THE LARGEST LATERAL-OVERFLOW CAPACITOR FOR A GIVEN JUNCTION SIGNAL-TO-NOISE RATIO

Pixel and conventions

A silicon photodiode feeds a floating diffusion of capacitance C_F through a transfer gate. An overflow switch joins C_F to an added capacitor C_S. The joined node has capacitance C = C_F + C_S, taken as independent of voltage.

Sequence of one frame:
(a) The joined node is reset to V_R, and the reset switch opens.
(b) Exposure. Charge beyond the photodiode's capacity overflows onto the joined node.
(c) The overflow switch opens. C_F is sampled, the photodiode charge is transferred, and C_F is sampled again. This is the high-gain reading.
(d) The overflow switch closes, and the joined node is sampled. This is the overflow reading, which contains all photoelectrons of the frame.

q > 0 is the elementary charge, k the Boltzmann constant, T the absolute temperature. Signals and noise are counted in electrons. N is the mean number of photoelectrons at handover: below N the high-gain reading is used, from N upwards the overflow reading. Up to the handover no charge has overflowed.

Premises: each detected photon gives one collected electron, photoelectron counts are Poisson distributed, no charge is lost or added by leakage, and all noise other than shot noise and reset noise is neglected.

PROBLEM 1. Charge frozen at reset

The joined node is in thermal equilibrium with a source at V_R through the closed reset switch. The switch then opens without adding any fluctuation. Find the variance of the frozen charge Q₀.

Solution

A charge Q drawn from the source costs the source the energy V_R Q. Capacitor and source together have

U(Q) = Q²/(2C) − V_R Q = (Q − C V_R)²/(2C) − C V_R²/2.

The Boltzmann weight exp(−U/kT) is a Gaussian in Q with mean C V_R. Comparing its exponent with −(Q − C V_R)²/(2 Var Q) gives

Var Q₀ = kTC.

Write Q₀ = C V_R + δ, with ⟨δ⟩ = 0 and ⟨δ²⟩ = kTC. In electrons squared the reset variance is

r = kTC/q².

It grows in proportion to C. A larger capacitor has a smaller voltage noise, since Var V = kT/C, but a larger charge noise.

PROBLEM 2. Noise of the overflow reading

The joined node is sampled once, in step (d), and the known mean reset level V_R is subtracted. Find the mean and the variance of the signal in electrons.

Solution

Opening and closing the overflow switch moves charge between C_F and C_S but conserves their sum. After n photoelectrons have arrived, the joined node therefore holds Q₀ − qn, and its voltage is

V₁ = V_R + (δ − qn)/C.

The signal in electrons is

M = C(V_R − V₁)/q = n − δ/q.

The reset fluctuation δ stays in M: nothing in this reading cancels it. For a mean count N,

⟨M⟩ = N.

The reset ends before the exposure begins, so δ and n are independent and their variances add. The Poisson count contributes N, the reset contributes r:

Var M = N + kTC/q².

PROBLEM 3. The bound on C

The signal-to-noise ratio (mean over standard deviation) of the overflow reading must be at least s > 0 at the handover charge N. Find the largest C, the condition for it to exist, and the largest C_S.

Solution

The requirement is

N / √(N + kTC/q²) ≥ s.

Both sides are positive, so squaring keeps the direction of the inequality:

N² ≥ s² (N + kTC/q²).

Divide by s² and isolate the reset term:

kTC/q² ≤ N²/s² − N.

The right side is the reset-noise budget, B = N²/s² − N, in electrons squared: the total variance allowed at ratio s, less the shot-noise variance. Hence

C ≤ C_max = (q²/kT)(N²/s² − N).

A positive C_max requires N > s². At N = s² shot noise alone uses up the whole allowance.

The bound applies to the joined node. The added capacitor obeys

C_S ≤ C_max − C_F,

which leaves room for an added capacitor if C_max > C_F.

Check: at C = C_max the variance is N + B = N²/s², and the ratio is N/(N/s) = s.

PROBLEM 4. Why the handover sets the limit

(i) Show that a capacitor which meets the requirement at N meets it at every larger signal below saturation. (ii) Find the drop in signal-to-noise ratio at the handover.

Solution

(i) Let m ≥ N be the mean signal. The squared ratio is m²/(m + r), with r fixed by C. Its derivative is

d/dm [m²/(m + r)] = m(m + 2r)/(m + r)² > 0.

The ratio rises with m, so its minimum over the overflow range lies at m = N. The single condition of Problem 3 covers the whole range.

(ii) In step (c), opening the overflow switch leaves some random charge on C_F. Both high-gain samples contain this same charge, and their difference is −qn/C_F. The reset fluctuation cancels, shot noise remains, and the ratio just below handover is

N/√N = √N.

Just above handover it is N/√(N + r). The ratio therefore falls by the factor

D = √N · √(N + r)/N = √(1 + r/N).

At C = C_max this becomes D = √N/s. Choosing s is the same as choosing the depth of the drop.

PROBLEM 5. Subtracting a fresh reset level

V_R is now unknown but steady. After step (d) the joined node is reset again and sampled, and this new level replaces V_R in the subtraction. How does the bound change?

Solution

The second reset freezes a new fluctuation δ′, independent of δ, with the same variance kTC. The new sample is V₂ = V_R + δ′/C, and the signal becomes

M′ = C(V₂ − V₁)/q = n + (δ′ − δ)/q.

V_R has dropped out, but two independent reset fluctuations remain:

Var M′ = N + 2kTC/q².

The steps of Problem 3 with 2kTC/q² in place of kTC/q² give

C ≤ C_max/2 = (q²/2kT)(N²/s² − N).

The subtraction removes the unknown offset at the price of half the permitted capacitance.

PROBLEM 6. Capacitor for an ultraviolet absorption imager

An ultraviolet absorption imager hands over at N = 20000 electrons and must keep s = 40 there, at T = 300 K. The model pixel has an assumed C_F of 4 fF and an assumed usable voltage swing ΔV of 1 V, the same for C_F alone and for the joined node. Find the largest C and C_S for subtraction of a known reset level, then for subtraction of a fresh one.

Solution

Existence: s² = 1600 is below N, so a positive bound exists.

High-gain range: N electrons move C_F by qN/C_F = 0.801 V, which is within the swing.

Budget:
N²/s² = 2.50 × 10⁵ electrons²
B = N²/s² − N = 2.30 × 10⁵ electrons²
√B = 480 electrons of permitted reset noise (rms)

Known reset level:
C_max = (q²/kT) B = 1.425 pF
C_S ≤ C_max − C_F = 1.421 pF

Drop at handover with this capacitor: the ratio falls from √N = 141 to 40, a factor D = 3.54.

The overflow curve crosses the required ratio s = 40 exactly at the handover, and from there it climbs towards the shot-noise curve √m. Both curves show the signal-to-noise ratio against the mean signal m, with the overflow reading taken at C = C_max, T = 300 K and a known reset level. The pixel follows the shot-noise curve below N = 20000 electrons and the overflow curve from there upwards, so the vertical gap between them at N is the drop D.

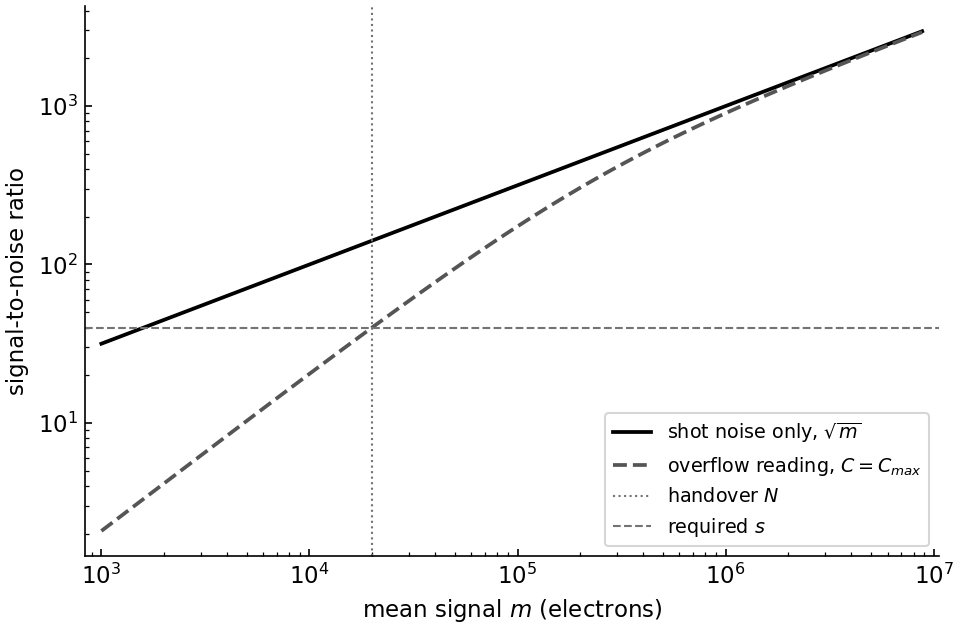

Fresh reset level:
C ≤ C_max/2 = 0.7127 pF
C_S ≤ C_max/2 − C_F = 0.7087 pF

If the full C_max were kept while a fresh reset level is subtracted, the ratio at handover would be N/√(N + 2B) = 28.9, which misses the requirement.

PROBLEM 7. What the capacitor gives the absorption image

Use C = C_max and the known reset level. The clear field, without absorber, is set to fill the voltage swing. Its mean signal N₀ is known without noise. The absorbance of a pixel with mean signal m is A = log₁₀(N₀/m). Find the absorbance range served by the overflow reading and the absorbance noise at its two ends.

Solution

The swing holds

N₀ = C_max ΔV/q = (qΔV/kT)(N²/s² − N) = 8.90 × 10⁶ electrons.

The overflow reading serves N ≤ m ≤ N₀, that is 0 ≤ A ≤ A_h, with the handover absorbance

A_h = log₁₀(N₀/N) = log₁₀[(qΔV/kT)(N/s² − 1)] = 2.65.

Stronger absorption leaves fewer than N electrons and is served by the high-gain reading.

For the noise, dA/dm = −1/(m ln 10). To first order in the signal fluctuation,

σ_A = σ_m/(m ln 10) = 1/(SNR · ln 10),

where SNR is the signal-to-noise ratio at m. By Problem 4 the SNR rises with m, so σ_A in the overflow range is largest at handover.

At handover, overflow reading:
σ_A = 1/(s ln 10) = 0.0109

At handover, high-gain reading:
σ_A = 1/(√N ln 10) = 0.00307

At the clear field:
SNR = N₀/√(N₀ + B) = 2940
σ_A = 1.47 × 10⁻⁴

The requirement s = 40 thus caps the first-order absorbance noise of the overflow range at the first of these values. A larger s lowers the cap but also lowers C_max, and with it N₀ and A_h at fixed N, T and ΔV.

Result for the imager: with a known reset level, the joined node may have at most C = 1.425 pF, of which the added overflow capacitor takes 1.421 pF in the model pixel.